\section{The hidden capacitor in the mode splitting of a doubly tuned transformer}

Two identical lossless tanks, coupled by a mutual inductance $kL$ and by nothing else, resonate at $\omega_0/\sqrt{1+k}$ and $\omega_0/\sqrt{1-k}$. The two frequencies then give the coupling coefficient,
\begin{equation}
k=\frac{f_{\mathrm{high}}^2-f_{\mathrm{low}}^2}{f_{\mathrm{high}}^2+f_{\mathrm{low}}^2}.
\label{eq:ideal}
\end{equation}
The assumption examined here is the phrase ``by nothing else''. Two windings that share magnetic flux also face each other as conductors, and a capacitance $C_m$ between them is a second coupling path. It changes the right-hand side of \eqref{eq:ideal} in first order.

\subsection{Circuit and conventions}

Each winding has self-inductance $L$ and runs from a hot node to a common AC ground. Each hot node has a capacitance $C$ to that ground, which includes the input capacitance of the oscillator's active devices. The capacitor $C_m$ joins the two hot nodes. All elements are linear, lumped and lossless, and the active devices have no further effect on the resonator. Let $v_1,v_2$ be the node voltages and $i_1,i_2$ the currents that flow from the nodes into the windings. The hot ends are first taken as the dotted ends, so that the mutual inductance is $+kL$ with $0<k<1$. The reference frequency $\omega_0=1/\sqrt{LC}$ is defined without $C_m$.

The winding voltages are $\mathbf v=\mathcal L\,\dot{\mathbf i}$, and Kirchhoff's current law at the two nodes reads $\mathcal C\,\dot{\mathbf v}+\mathbf i=0$, with
\begin{equation}
\mathcal L=L\begin{pmatrix}1&k\\k&1\end{pmatrix},\qquad
\mathcal C=\begin{pmatrix}C+C_m&-C_m\\-C_m&C+C_m\end{pmatrix}.
\label{eq:matrices}
\end{equation}
Differentiating the current law and multiplying from the left by $\mathcal L$ removes the currents:
\begin{equation}
\mathcal L\,\mathcal C\,\ddot{\mathbf v}+\mathbf v=0 .
\end{equation}
For an oscillation $\mathbf v=\mathrm{Re}(\mathbf a\,e^{j\omega t})$ this becomes the eigenvalue problem
\begin{equation}
\mathcal L\,\mathcal C\,\mathbf a=\frac{1}{\omega^2}\,\mathbf a .
\label{eq:eigen}
\end{equation}

\subsection{Where the assumption enters}

Both matrices in \eqref{eq:matrices} are unchanged when the two nodes are exchanged. The even vector $(1,1)$ and the odd vector $(1,-1)$ are therefore eigenvectors of each matrix, and of their product. Acting with $\mathcal L$ and $\mathcal C$ in turn gives
\begin{equation}
\frac{1}{\omega_e^2}=L(1+k)\,C,\qquad
\frac{1}{\omega_o^2}=L(1-k)\,(C+2C_m).
\label{eq:modes}
\end{equation}

When $C_m=0$, both modes have the same capacitance $C$. It cancels from the frequency ratio,
\begin{equation}
\frac{\omega_o^2}{\omega_e^2}=\frac{1+k}{1-k}\qquad(C_m=0),
\end{equation}
and solving for $k$ gives \eqref{eq:ideal}. The assumption enters at this cancellation. The even and odd vectors do not depend on it; by symmetry they are eigenvectors for any $C_m$.

When $C_m$ is present, the modes differ in capacitance as well as in inductance. In the even mode the two nodes move together, no voltage appears across $C_m$, and the frequency does not change. In the odd mode the voltage across $C_m$ is twice the node voltage. With node amplitude $\hat v$, the peak energy in $C_m$ is $2C_m\hat v^2$, while the two tank capacitors together store $C\hat v^2$. The electric energy at a given amplitude thus grows by the factor $1+2C_m/C$, which is the factor by which $\omega_o^2$ falls in \eqref{eq:modes}.

\subsection{The correction}

Let $\kappa$ be the number that the two frequencies deliver,
\begin{equation}
\kappa=\frac{\omega_o^2-\omega_e^2}{\omega_o^2+\omega_e^2},\qquad x=\frac{C_m}{C}.
\label{eq:kappa}
\end{equation}
As long as the odd mode is the upper one, $\kappa$ is the right-hand side of \eqref{eq:ideal}. Adding 1 to $\kappa$ and inserting \eqref{eq:modes} gives
\begin{equation}
1+\kappa=\frac{2}{1+\omega_e^2/\omega_o^2}
=\frac{2(1+k)}{(1+k)+(1-k)(1+2x)}
=\frac{1+k}{1+x(1-k)} .
\label{eq:oneplus}
\end{equation}
Expanding the last fraction in $x$ yields
\begin{equation}
\kappa=k-(1-k^2)\,\frac{C_m}{C}+\rho,\qquad
\rho=\frac{(1+k)(1-k)^2x^2}{1+x(1-k)} .
\label{eq:first}
\end{equation}
The second term is the first correction. It is linear in $C_m$ and negative: with the dotted ends hot, the frequencies understate the magnetic coupling. The remainder $\rho$ is written in full and is positive, so the linear term overstates the shift. The ratio of $\rho$ to the magnitude of the linear term is $x(1-k)/[1+x(1-k)]$, which is less than $x$.

The relative error of the estimate is, to first order,
\begin{equation}
\frac{k-\kappa}{k}\simeq\left(\frac1k-k\right)\frac{C_m}{C}.
\label{eq:relative}
\end{equation}
The bracket decreases as $k$ increases, so a given capacitance ratio does more relative harm to a weakly coupled transformer than to a strongly coupled one.

The closed form becomes antisymmetric in the two coupling paths when the capacitive coupling coefficient
\begin{equation}
k_c=\frac{C_m}{C+C_m}=\frac{x}{1+x}
\end{equation}
is introduced. Since $1+2x=(1+k_c)/(1-k_c)$, the frequency ratio is
\begin{equation}
\frac{\omega_o^2}{\omega_e^2}=\frac{(1+k)(1-k_c)}{(1-k)(1+k_c)},
\end{equation}
and \eqref{eq:kappa} becomes
\begin{equation}
\kappa=\frac{k-k_c}{1-k\,k_c},\qquad
k=\frac{\kappa+k_c}{1+\kappa\,k_c}.
\label{eq:closed}
\end{equation}
The second formula recovers the magnetic coupling from the measured splitting when $C_m/C$ is known. The first shows that the two paths oppose each other. At $k_c=k$, that is at $C_m=Ck/(1-k)$, the modes coincide at $\omega_0/\sqrt{1+k}$ although the windings remain magnetically coupled. For a larger $C_m$ the odd mode lies below the even one, and \eqref{eq:ideal} returns $|\kappa|$ with the sign of the splitting lost.

\subsection{Reversing one winding}

Let one winding now be reversed, so that its undotted end is hot, and let $C_m$ keep its value. The mutual inductance becomes $-kL$, which replaces $k$ by $-k$ in \eqref{eq:modes}. The even mode moves to $\omega_0/\sqrt{1-k}$ and is now the upper one. The odd mode, at $\omega_0/\sqrt{(1+k)(1+2x)}$, is the lower one, and $C_m$ pushes it further down. The frequency formula then gives
\begin{equation}
\kappa_r=\frac{k+k_c}{1+k\,k_c}=k+(1-k^2)\,\frac{C_m}{C}+O(x^2).
\label{eq:reversed}
\end{equation}
The correction has the same magnitude in first order and the opposite sign. The mean of the two estimates is
\begin{equation}
\frac{\kappa+\kappa_r}{2}=k\,\frac{1-k_c^2}{1-k^2k_c^2}
=k-\frac{k(1-k^2)k_c^2}{1-k^2k_c^2},
\label{eq:mean}
\end{equation}
which departs from $k$ in second order. Under the premise of an unchanged $C_m$, measuring both connections removes the first correction without a separate value for the capacitance.

\subsection{Size in a dual-mode oscillator}

Consider a model resonator for a dual-mode transformer oscillator with $\omega_0/2\pi=$ 5 GHz. Its assumed parameters are a winding inductance $L=$ 0.8 nH, a magnetic coupling $k=$ 0.3 and an interwinding capacitance $C_m=$ 40 fF. The tank capacitance follows from $C=1/(\omega_0^2L)=$ 1.27 pF, so that $C_m/C=$ 0.0316 and $k_c=$ 0.0306.

The first correction in \eqref{eq:first} lowers the estimate by
\begin{equation}
(1-k^2)\,\frac{C_m}{C}=0.0287,
\end{equation}
which is 9.58\% of $k$. The linear formula predicts $\kappa=$ 0.2713, and the closed form gives 0.2719. The table lists the mode frequencies and the coupling coefficient inferred from them through \eqref{eq:ideal}.

\begin{center}
\begin{tabular}{lccc}
\hline
Connection & $f_{\mathrm{low}}$ (GHz) & $f_{\mathrm{high}}$ (GHz) & Inferred coupling\\
\hline
$C_m=0$ & 4.385 & 5.976 & 0.3000\\
$C_m$ present, dotted ends hot & 4.385 & 5.796 & 0.2719\\
$C_m$ present, one winding reversed & 4.253 & 5.976 & 0.3276\\
\hline
\end{tabular}
\end{center}

With the dotted ends hot, the whole error comes from the upper mode, which drops by 180 MHz. Reading $\kappa$ as $k$ would give a mutual inductance of 218 pH in place of the model's 240 pH. The mean of the two connections is 0.2997, in accordance with \eqref{eq:mean}. The modes would coincide at $C_m=$ 543 fF, which is above the assumed value, so the odd mode is indeed the upper one in the second row.

Averaging the two connections removes the first correction, as the plot of the inferred coupling against $C_m$ shows for fixed $\omega_0/2\pi=$ 5 GHz, $L=$ 0.8 nH and $k=$ 0.3. The two estimates move away from $k$ in opposite directions as $C_m$ grows, while their mean stays much closer to it. The linear formula for the dotted connection starts along the closed form and then falls below it, since the remainder $\rho$ is positive.

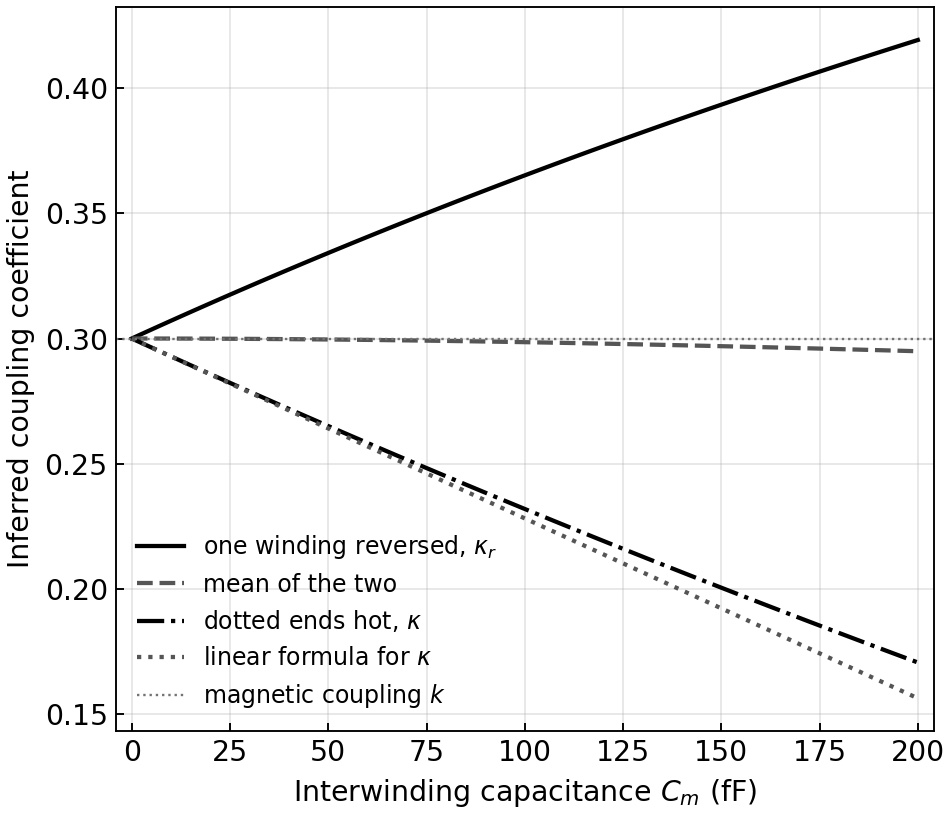

Equation \eqref{eq:relative} also sets a capacitance budget. A relative error of at most $p$ is ensured by
\begin{equation}
C_m\le\frac{p\,k}{1-k^2}\,C,
\end{equation}
because the positive remainder $\rho$ makes the actual error smaller than the linear one. For $p=$ 1\% the limit is 4.18 fF in this model, below the assumed interwinding capacitance.

\subsection{Balanced windings}

The same result covers a differential oscillator whose windings are driven in balance. Let the ends of the first winding carry $\pm v_1/2$ and those of the second winding carry $\pm v_2/2$, let $L$ and $C$ be the inductance and capacitance across each full winding, and let a capacitor $C_x$ join each pair of corresponding ends. The voltage across each $C_x$ is $\pm(v_1-v_2)/2$, and the current leaving the positive end of the first winding through its capacitor is
\begin{equation}
C_x\,\frac{d}{dt}\,\frac{v_1-v_2}{2}.
\end{equation}
This is the current of a single capacitor $C_m=C_x/2$ in the circuit above. The model's value of $C_m$ thus corresponds to $C_x=$ 80 fF at each pair of ends, and with this substitution the mode frequencies, the correction and the budget carry over unchanged.